# Twin spacing in plated copper: response to a changed condition

## Question

A copper wiring layer is plated from a Cu$^{2+}$ bath at 5 °C and a cathodic overpotential of 150 mV. It grows along [111], one close-packed layer at a time, and some layers nucleate in the twin position. One condition is changed. Does the mean spacing $\lambda$ of the twin boundaries rise or fall, and by what factor?

1. The overpotential is lowered to 120 mV, or raised to 180 mV.
2. The bath is warmed to 25 °C.
3. An additive lowers the side energy of the nuclei by 10 %.
4. A solute lowers the twin-boundary energy by one third.
5. The metal is deposited from Cu$^+$ instead of Cu$^{2+}$.
6. The film carries an equibiaxial stress of 300 MPa.
7. The supply holds the current instead of the overpotential. Changes 2 and 3 are repeated, and then the current alone is multiplied by 10.

In changes 2 to 6 the overpotential keeps its starting value.

## Premises and conventions

- **P1, stacking.** The deposit is a model fcc metal with lattice parameter $a$, layer height $h=a/\sqrt3$ and molar volume $V_m=N_Aa^3/4$. On a stack ending in AB, the next layer sits at C (normal) or at A (twinned). In the second case the stacking order reverses and layer B becomes a twin boundary; "normal" then refers to the new order. Each boundary costs $\gamma_t$ per area, whatever its distance from the others.
- **P2, drive.** The overpotential $\eta$ is counted positive for deposition, from the equilibrium potential of the unstressed metal in the solution next to the surface. With ion charge number $z$ and Faraday constant $F$, deposition releases the free energy $g=zF\eta/V_m$ per volume.
- **P3, nucleus.** A nucleus is a continuum disc of height $h$ at every radius $r$. Its side costs $s$ per area in both stackings. Its top face replaces an equal area of surface of equal energy. The parameters $a$, $s$ and $\gamma_t$ do not depend on $\eta$ or on the temperature $T$.
- **P4, rates.** Normal and twinned nuclei appear on a facet as independent Poisson events with rates $J_{n,t}=\nu\exp(-B_{n,t}/k_BT)$, where $B_{n,t}$ are the barriers. The prefactor $\nu$ is the same for both and stays constant unless a change of it is stated.
- **P5, growth.** The first nucleus covers the facet at once and fixes the stacking of that layer. Layers are independent, all facets are alike, and buried boundaries do not move. All the current deposits metal.
- **P6, range.** The drive exceeds the twin cost per volume: $g>\gamma_t/h$.

## The spacing

### Barriers

The work of forming a disc is its side energy minus the volume gain. A twinned disc also pays for the boundary under it:

$$W_n=2\pi rhs-\pi r^2hg,\qquad W_t=2\pi rhs-\pi r^2h\left(g-\frac{\gamma_t}{h}\right).$$

Define the fraction of the drive spent on the boundary:

$$x=\frac{\gamma_t}{gh}=\frac{\eta_c}{\eta},\qquad \eta_c=\frac{\gamma_tV_m}{zFh}.$$

P6 means $\eta>\eta_c$, or $0<x<1$. Both parabolas then have a maximum. Setting $dW/dr=0$ gives the critical radii and the barriers:

$$r_n=\frac sg,\qquad r_t=\frac{s}{g-\gamma_t/h},\qquad B_n=\frac{\pi hs^2}{g},\qquad B_t=\frac{\pi hs^2}{g-\gamma_t/h}.\tag{1}$$

Subtract:

$$\Delta B=B_t-B_n=B_n\frac{x}{1-x}=\pi r_nr_t\,\gamma_t.\tag{2}$$

So the extra barrier is the energy of a twin boundary under a disc of radius $\sqrt{r_nr_t}$. At fixed $\gamma_t$, whatever enlarges the critical discs raises the penalty for twinning.

### Competition for one layer

The probability that no nucleus has formed by time $t$ is $e^{-(J_n+J_t)t}$. The probability that the first one is twinned is therefore

$$p=\int_0^\infty J_t\,e^{-(J_n+J_t)t}\,dt=\frac{J_t}{J_n+J_t}=\frac{1}{1+e^u},\qquad u=\frac{\Delta B}{k_BT}.$$

The prefactor cancels.

### Mean distance between boundaries

The next boundary lies $m$ layers above a given one if $m-1$ normal layers are followed by a twinned one. This has probability $p(1-p)^{m-1}$, and

$$\lambda=h\sum_{m=1}^\infty m\,p(1-p)^{m-1}=\frac hp=h\left(1+e^{\Delta B/k_BT}\right).\tag{3}$$

Since $u>0$, the spacing exceeds two layer heights. It tends to that value for $\eta\to\infty$, where the two stackings become equally likely. It diverges as $\eta$ falls to $\eta_c$.

### Current

Each layer takes the charge $zFh/V_m$ per area, and layers form at the rate $J_n+J_t$. With $b_{n,t}=B_{n,t}/k_BT$, the current density is

$$j=\frac{zFh\nu}{V_m}\left(e^{-b_n}+e^{-b_t}\right).\tag{4}$$

## Rules for predicting a response

**Sign.** By (3), $\lambda$ rises with $u$. By (1) and (2),

$$u=\frac{\pi\gamma_ts^2}{k_BT\,g^2(1-x)}.\tag{5}$$

For a change of a single parameter at controlled overpotential, the sign of the response follows from three questions: do the critical discs grow, does the boundary cost more per area, and does $k_BT$ fall?

**Size.** Define the sensitivity to a parameter $q$ as $S_q=\partial\ln\lambda/\partial\ln q$. Equation (3) gives the gain

$$K=\frac{d\ln\lambda}{d\ln u}=\frac{ue^u}{1+e^u}=(1-p)u.$$

Differentiate (5), with $g\propto z\eta$ and $x\propto\gamma_t/(z\eta)$:

$$S_\eta=S_z=-K\,\frac{2-x}{1-x},\qquad S_T=-K,\qquad S_s=-2S_T,\qquad S_{\gamma_t}=\frac{K}{1-x}.\tag{6}$$

The factor $(2-x)/(1-x)$ is larger than two and larger than $1/(1-x)$. A small relative change of $\eta$ thus moves the spacing more than the same relative change of $T$, $s$ or $\gamma_t$.

A prime marks the changed state. For a finite change, the tangent in a log–log plot gives the estimate

$$\frac{\lambda'}{\lambda}\approx\left(\frac{q'}{q}\right)^{S_q}.\tag{7}$$

**Direction of the error.** Expand $1/(1-x)=\sum_{k\ge0}x^k$ in (5). For each of the five parameters, $u$ becomes a sum of powers of $q$ with positive coefficients, so it is convex in $\ln q$. The function $\ln(1+e^u)$ is increasing and convex in $u$. Hence $\ln\lambda$ is convex in $\ln q$ and lies above its tangent. Estimate (7) is a lower bound for changes 1 to 5: it understates a widening and overstates a narrowing.

## Starting state

The given conditions are $T$ = 278.15 K, $\eta$ = 150 mV and $z$ = 2. Three parameters are assumed: $a$ = 0.36 nm, $s$ = 1 J/m² and $\gamma_t$ = 0.03 J/m². All results below are those of this model metal.

| Quantity | Value |
|---|---|
| Layer height $h$ | 0.208 nm |
| Molar volume $V_m$ | 7.02 cm³/mol |
| Drive $g$ | 4.12 × 10⁹ J/m³ |
| Threshold $\eta_c$ | 5.25 mV |
| Fraction $x$ | 0.0350 |
| Radii $r_n$, $r_t$ | 0.243 nm, 0.251 nm |
| Barrier $B_n$ | 0.989 eV |
| Difference $\Delta B$ | 35.9 meV |
| Thermal energy $k_BT$ | 24.0 meV |
| Exponent $u$ | 1.50 |
| Twin probability $p$ | 0.183 |
| Spacing $\lambda$ | 1.14 nm |

P6 holds, since $x<1$. The critical discs, to which P3 assigns the continuum energy, contain $\pi r^2hN_A/V_m$ = 3.3 and 3.5 atoms. The mean spacing is 5.47 layers.

The gain is $K$ = 1.22. The sensitivities are $S_\eta$ = −2.49, $S_T$ = −1.22, $S_s$ = 2.45 and $S_{\gamma_t}$ = 1.27.

## Responses at controlled overpotential

### 1. Overpotential

**Reasoning.** A lower $\eta$ weakens the drive. Both critical discs grow, and the twinned one must lay down more boundary before it is stable. Twins become rarer and $\lambda$ rises. A higher $\eta$ does the reverse. Estimate (7) gives a factor of 1.74 at 120 mV and 0.635 at 180 mV.

**Calculation.** Insert the new drive in (1) to (3).

- At 120 mV: $u'$ = 2.36 and $\lambda'$ = 2.41 nm, a factor of 2.12.
- At 180 mV: $u'$ = 1.03 and $\lambda'$ = 0.792 nm, a factor of 0.697.

Both factors lie above their estimates. The step down in $\eta$ changes $\ln\lambda$ more than the equal step up.

### 2. Temperature

**Reasoning.** By P3, $T$ does not enter the radii, so $\Delta B$ stays the same. A larger $k_BT$ discriminates less between the two barriers. Twins become more frequent and $\lambda$ falls. The absolute temperature rises by 7.2 %, and (7) gives a factor of 0.919.

**Calculation.** Here $u'=uT/T'$ = 1.40. Then $\lambda'$ = 1.05 nm, a factor of 0.922.

**Compensation.** By (5), the spacing stays the same if $T\eta(\eta-\eta_c)$ does. The root of this quadratic that satisfies P6 is

$$\eta'=\frac12\left[\eta_c+\sqrt{\eta_c^2+4\eta(\eta-\eta_c)\frac{T}{T'}}\right].$$

It equals 145.0 mV. A decrease of 5.0 mV cancels the warming by 20 K.

### 3. Side energy

**Reasoning.** The additive is taken to change $s$ and nothing else. Both radii are proportional to $s$, so the boundary area in (2) shrinks as $s^2$. The penalty falls, and so does $\lambda$, although the additive acts equally on both kinds of nucleus. Estimate (7) gives a factor of 0.773.

**Calculation.** Here $u'=u(s'/s)^2$ = 1.21. Then $\lambda'$ = 0.907 nm, a factor of 0.798.

Both $b_n$ and $b_t$ contain $s$ and $T$ in the combination $s^2/T$. The additive therefore has the same effect on spacing and current as warming to 343 K.

### 4. Twin-boundary energy

**Reasoning.** The solute is taken to change $\gamma_t$ and nothing else. The normal nucleus is unaffected. The twinned nucleus gains twice: its boundary costs less per area, and its radius $r_t$ shrinks. These two effects make up the two terms of $S_{\gamma_t}=K+Kx/(1-x)$. The spacing falls, by an estimated factor of 0.598.

**Calculation.** Now $x'=2x/3$ and $u'=b_nx'/(1-x')$ = 0.987. Then $\lambda'$ = 0.765 nm, a factor of 0.673.

### 5. Ion charge

**Reasoning.** The overpotential is now counted from the equilibrium of the Cu$^+$/Cu couple; $s$, $\gamma_t$ and $\nu$ are kept. Halving $z$ halves $g$, just as halving $\eta$ would. The radius $r_n$ doubles and $r_t$ more than doubles, so $u$ more than quadruples. The spacing rises, by at least the factor 5.63 from (7).

**Calculation.** The fraction $x$ doubles and still satisfies P6. From (5),

$$\frac{u'}{u}=\frac{4(1-x)}{1-2x}.$$

This gives $u'$ = 6.22 and $\lambda'$ = 104 nm, a factor of 91.7. The bound is too low by more than a factor of ten: (7) keeps the gain at its starting value, whereas $K$ grows to 6.20 over this change.

### 6. Film stress

**Added premises.** The film is linearly elastic, with in-plane stress $\sigma$ and a traction-free surface. A nucleus takes on the uniform strain of the film. The quantities $h$, $V_m$, $s$ and $\gamma_t$ refer to the unstrained metal and keep their values, so $\lambda/h$ is the spacing counted in layers.

**Reasoning.** Each deposited volume now stores an elastic energy $w$ per volume, and $g$ becomes $g-w$. The twin is the parent lattice turned by half a revolution about the film normal. This turn leaves an equibiaxial strain unchanged, so $w$ is the same for both stackings. It is positive under tension and under compression. Either sign of stress weakens the drive and increases the number of layers between boundaries, to first order by the fraction $-S_\eta w/g$.

**Calculation.** Let the in-plane strain be $\varepsilon$ and the strain along [111] be $\varepsilon+3\tau$. In the cubic axes, the three diagonal components of the strain tensor are $\varepsilon+\tau$ and the off-diagonal ones are $\tau$. Thus

$$w=\tfrac32(C_{11}+2C_{12})(\varepsilon+\tau)^2+6C_{44}\tau^2.$$

A free surface requires $\partial w/\partial\tau=0$. Eliminate $\tau$ and use $w=\sigma\varepsilon$:

$$w=M\varepsilon^2=\frac{\sigma^2}{M},\qquad M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}.$$

The compiled room-temperature values for copper (Blaschke) are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. They are taken to hold at the plating temperature.

They give $M$ = 261 GPa and $w/g$ = 8.35 × 10⁻⁵. The first-order estimate of the increase is 0.0208 %. Equations (1) to (3) with the drive $g-w$ give 0.0208 %. The stress acts like a decrease of the overpotential by $wV_m/(zF)$ = 0.013 mV, and its effect is less than a hundredth of that of the warming in change 2.

## Responses at controlled current

### 7. Temperature, additive and current

**Reasoning.** Now $\eta$ adjusts until (4) gives the imposed $j$. Write (4) as

$$b_n=\ln\frac{zFh\nu}{V_mj}+\ln\left(1+e^{-u}\right).$$

The last term lies between 0 and $\ln2$. A fixed current therefore holds $b_n$, which starts at 41.3, within an interval of width $\ln 2$. In $u=b_nx/(1-x)$ the factor left free to respond is the one containing $x=\eta_c/\eta$.

Warming, or lowering $s$, speeds up nucleation. The supply responds by lowering $\eta$. The boundary then takes a larger fraction $x$ of the drive, and $\lambda$ should rise: the opposite of changes 2 and 3. A larger current needs a larger $\eta$, so it should lower $\lambda$.

**Sensitivities.** Put $y=1-x$ and $\delta=d\ln(T/s^2)$. From (1), $b_t=b_n/y$ and

$$db_n=-b_n\left(\delta+d\ln\eta\right),\qquad db_t=-b_t\left(\delta+\frac{d\ln\eta}{y}\right).$$

The two terms of (4) have the weights $1-p$ and $p$, so $d\ln j=-(1-p)\,db_n-p\,db_t$. With $D=(1-p)y^2+p$,

$$d\ln j=\frac{b_n}{y^2}\Big\{y\big[(1-p)y+p\big]\,\delta+D\,d\ln\eta\Big\}.\tag{8}$$

From (5),

$$d\ln u=-\delta-\frac{1+y}{y}\,d\ln\eta.\tag{9}$$

At fixed current, set (8) to zero and insert the resulting $d\ln\eta$ in (9):

$$d\ln u=\left\{\frac{(1+y)\big[(1-p)y+p\big]}{D}-1\right\}\delta=\frac yD\,\delta.$$

For a change of current alone, set $\delta=0$, divide (9) by (8) and use $u/b_n=x/y$. Multiplying by $K$ gives

$$S_T\big|_j=\frac{Ky}{D},\qquad S_s\big|_j=-2S_T\big|_j,\qquad S_j=-\frac{(1-p)(1-y^2)}{D}.\tag{10}$$

Since $0<y<1$ and $D>0$, these signs hold throughout the range P6, and so for finite changes within it. At the starting state the three values are 1.25, −2.50 and −0.0596.

**Calculation.** By (8), $j$ rises monotonically with $\eta$, so the imposed current fixes a single $\eta'$. Solve (4) numerically for it, then apply (1) to (3). The estimates use (7) with the sensitivities (10).

| Change | $\eta'$ (mV) | $\lambda'$ (nm) | Estimated $\lambda'/\lambda$ | Calculated $\lambda'/\lambda$ |
|---|---|---|---|---|
| Warming, same $j$ | 140 | 1.25 | 1.09 | 1.10 |
| Lower $s$, same $j$ | 122 | 1.54 | 1.30 | 1.36 |
| Current times 10 | 159 | 0.997 | 0.872 | 0.877 |

A region of the film that carries 10 times the starting current density thus has 0.877 times the starting spacing.

**A blocking additive.** Equation (4) fixes $\eta$ through the ratio $j/\nu$. An additive that divides $\nu$ by 10 for both stackings acts, at fixed current, like the last row of the table and narrows the spacing. At fixed overpotential it leaves the spacing unchanged, because $\nu$ cancels from $p$.

## Answers

The last column follows from (4) with $\nu$ unchanged.

| Change | Held fixed | Spacing | $\lambda'/\lambda$ | $j'/j$ |
|---|---|---|---|---|
| $\eta$ to 120 mV | new $\eta$ | rises | 2.12 | 2.96 × 10⁻⁵ |
| $\eta$ to 180 mV | new $\eta$ | falls | 0.697 | 1070 |
| Warming to 25 °C | $\eta$ | falls | 0.922 | 16.2 |
| Warming to 25 °C | $j$ | rises | 1.10 | 1 |
| $s$ lower by 10 % | $\eta$ | falls | 0.798 | 2690 |
| $s$ lower by 10 % | $j$ | rises | 1.36 | 1 |
| $\gamma_t$ lower by one third | $\eta$ | falls | 0.673 | 1.12 |
| Cu$^+$ for Cu$^{2+}$ | $\eta$ | rises | 91.7 | 4.93 × 10⁻¹⁹ |
| Stress of 300 MPa | $\eta$ | rises (in layers) | 1 + 2.08 × 10⁻⁴ | 0.997 |
| Current times 10 | new $j$ | falls | 0.877 | 10 |

Under P1 to P6, the response to temperature and to side energy has opposite signs at fixed overpotential and at fixed current.

The plot below shows this reversal for the side energy: $\lambda'/\lambda$ is drawn against the decrease of $s$ at 5 °C, with either $\eta$ = 150 mV or the starting current held, and with $\gamma_t$ and $\nu$ unchanged. The same decrease of 10 % multiplies the spacing by 0.798 at fixed overpotential but by 1.36 at fixed current, where the supply lowers $\eta$. Estimate (7) gives the right sign in both cases, but falls further below the calculated spacing as the change grows.

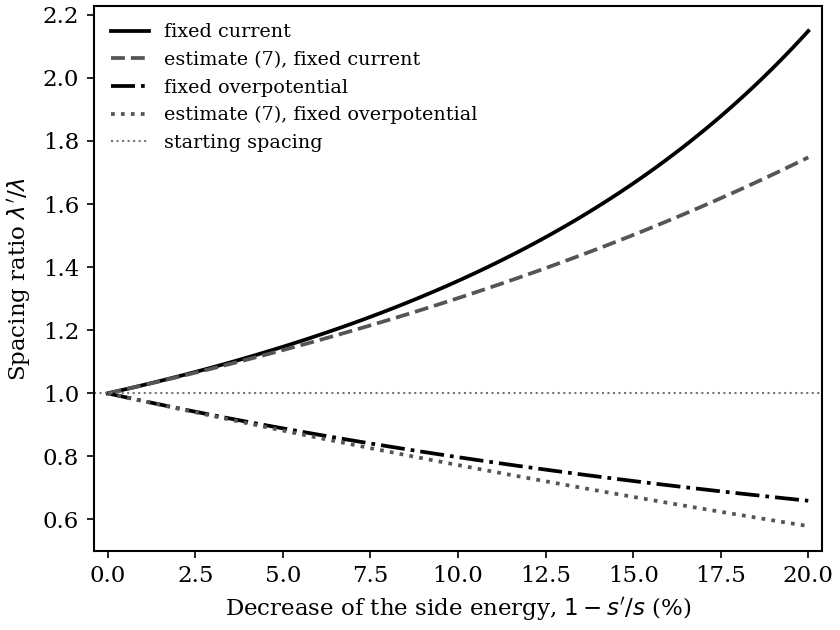

